# Does the Cu-depletion limit for spalling need a well-mixed solder ball?

## Question

I have a 760 µm Sn-3Ag-0.5Cu ball on a round Ni pad. While the solder is liquid, a Cu-bearing compound grows on the pad and takes its Cu from the solder. I count the layer as lost to massive spalling once the Cu mass fraction has dropped from $w_0$ to a switch value $w_c$. A mass balance gives the thickness at that moment:

$$h_0=\frac{(w_0-w_c)\,\rho_s V}{f\,\rho_i A}$$

Here $V$ and $\rho_s$ are the volume and density of the solder, $A$ is the pad area, $\rho_i$ is the density of the compound and $f$ its Cu mass fraction.

My assumed values are a pad diameter of 600 µm, $w_c$ = 0.3 %, $f$ = 0.3, $\rho_s$ = 7.4 g/cm³ and $\rho_i$ = 8.2 g/cm³. They give $h_0$ = 4.89 µm. The formula uses one Cu content for the whole ball, but the compound touches the solder only at the pad. How much does that matter?

## Answer

With your values and the diffusivity and growth rate assumed below, the switch comes 9.0 to 10 % earlier in thickness than $h_0$. The pad runs short of Cu before the ball does.

### Where the assumption enters

Keep the solder mass and volume fixed, with all its Cu dissolved. The mass balance then fixes the **mean** Cu mass fraction:

$$\bar w=w_0-\kappa h,\qquad \kappa=\frac{f\rho_i A}{\rho_s V}$$

The switch depends on the mass fraction at the pad, whose average over the pad I call $w_p$. Your formula follows when $w_p$ is replaced by $\bar w$. That replacement is the well-mixed assumption.

### The correction

Let Cu move by diffusion alone, with diffusivity $D$, in liquid at rest. Let the layer thicken uniformly at a constant rate $v$. After the starting transient, the mass fraction falls at the same rate $\kappa v$ everywhere, so

$$w=\bar w+\frac{\kappa v}{D}\,\varphi,\qquad \nabla^2\varphi=-1$$

The function $\varphi$ has zero volume mean and zero normal slope on the free surface. With $z$ measured upward from the pad, $\partial_z\varphi=V/A$ there. Call its pad average $-\Lambda$. Then

$$w_p=w_0-\kappa\,(h+v\tau),\qquad \tau=\frac{\Lambda}{D}$$

Setting $w_p=w_c$ gives the corrected thickness:

$$\boxed{h^*=h_0-v\tau}$$

The lost thickness is what the layer grows during the diffusion lag $\tau$. Your result returns as $v\to0$.

### Bracketing the lag for a ball

Multiply $\nabla^2\varphi=-1$ by $\varphi$ and integrate by parts. The result is

$$V\Lambda=\int|\nabla\varphi|^2\,dV$$

This gives a bound from each side. Let $S(z)=\pi b(z)^2$ be the cross-section at height $z$ and $U(z)$ the solder volume above it.

**Lower bound.** Integrating $\nabla^2\varphi=-1$ over the solder above $z$ gives $\int_S\partial_z\varphi\,dS=U$. By the Cauchy–Schwarz inequality, $\int_S(\partial_z\varphi)^2dS\ge U^2/S$.

**Upper bound.** Take a vector field with vertical component $U/S$ and radial component $(r\,b'/b)\,U/S$, where $r$ is the distance from the axis and $b'=db/dz$. It has divergence $-1$, runs along the free surface and matches the slope at the pad. Its difference from $\nabla\varphi$ has no divergence and no normal component at the boundary, so it is orthogonal to $\nabla\varphi$ under the volume integral. The squared field therefore integrates to at least $V\Lambda$.

Together:

$$\frac1V\int\frac{U^2}{S}\,dz\;\le\;\Lambda\;\le\;\frac1V\int\frac{U^2}{S}\left(1+\frac{b'^2}{2}\right)dz$$

For an upright column of height $L$, $b'=0$ and both sides equal $L^2/3$.

Now take the molten ball as a spherical cap that covers the pad, with its shape set by surface tension alone. For pad radius $a$ and original ball diameter $d$, conservation of volume fixes the cap height $H$, and geometry gives the sphere radius $R$:

$$H^3+3a^2H=d^3,\qquad R=\frac{a^2+H^2}{2H}$$

Here $H$ = 643 µm and $R$ = 391 µm. With $\eta=H/R$ and $s$ the depth below the top divided by $R$, the lower bound is

$$\Lambda_-=\frac{R^2}{3\eta^2(3-\eta)}\left[8\ln\frac{2}{2-\eta}-4\eta-\eta^2-\frac{\eta^3}{3}+\eta^4-\frac{\eta^5}{5}\right]$$

and the upper bound is

$$\Lambda_+=\Lambda_-+\frac{R^2}{6\eta^2(3-\eta)}\int_0^\eta\frac{s^2(3-s)^2(1-s)^2}{(2-s)^2}\,ds$$

### Size for your joint

I use an assumed diffusivity $D$ = 5000 µm²/s and an assumed growth rate $v$ = 0.02 µm/s.

| Quantity | from $\Lambda_-$ | from $\Lambda_+$ |
|---|---:|---:|
| Lag $\tau$ (s) | 22.1 | 24.9 |
| Lost thickness $v\tau$ (µm) | 0.441 | 0.497 |
| Switch thickness $h^*$ (µm) | 4.45 | 4.39 |
| Mean Cu at the switch (%) | 0.318 | 0.320 |

The last row shows the danger in judging by the mean: the ball still averages more than $w_c$ when the pad reaches it.

Setting $w_p=w_c$ rather than $\bar w=w_c$ moves the switch from $h_0$ back to $h^*$, as the plot of both mass fractions against layer thickness shows after the starting transient. It uses your 760 µm ball and 600 µm pad, with $v$ = 0.02 µm/s, $D$ = 5000 µm²/s and the lag from $\Lambda_+$. The two lines fall in parallel, and the pad line reaches $w_c$ first, at 4.39 µm instead of 4.89 µm.

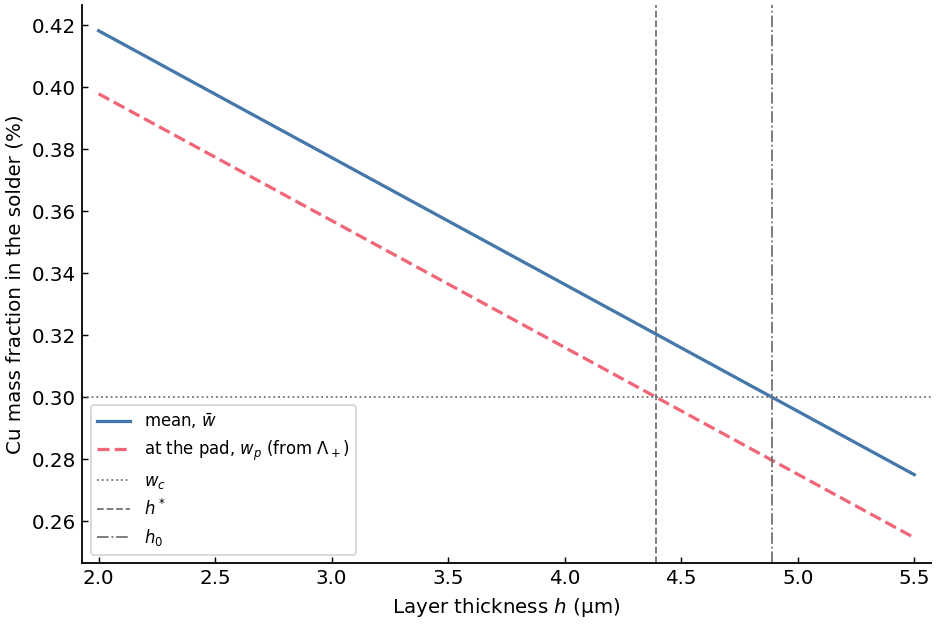

### Has the transient died away?

Start from uniform solder and expand $w-\bar w$ in normalised zero-flux diffusion modes $\psi_n$ with decay times $t_n$. The pad deficit is

$$\bar w-w_p=\kappa v\,\frac{V}{A^2}\sum_n t_nP_n^2\left(1-e^{-t/t_n}\right),\qquad P_n=\int_{\rm pad}\psi_n\,dA$$

Every term is non-negative, so the deficit falls short of its steady value by at most the fraction $e^{-t/t_1}$, where $t_1$ is the longest decay time. The cap is convex and fits inside a sphere of diameter $2R$, so the Payne–Weinberger theorem gives $t_1\le 4R^2/(\pi^2D)$, here 12.4 s. The switch comes no earlier than 220 s after growth starts. The missing fraction is then at most 2.1 × 10⁻⁸, and the steady lag can be used.

### What to change in your volume limit

To keep a layer of planned thickness $h$ below the switch, require

$$V>\frac{f\rho_iA\,(h+v\tau)}{\rho_s(w_0-w_c)}$$

with $\tau$ evaluated for that same volume and pad. If ball and pad are scaled together, $h_0$ grows with their size and $\tau$ with its square. At fixed $v$ and $D$, the relative correction $v\tau/h_0$ is therefore proportional to joint size: halving both diameters halves it.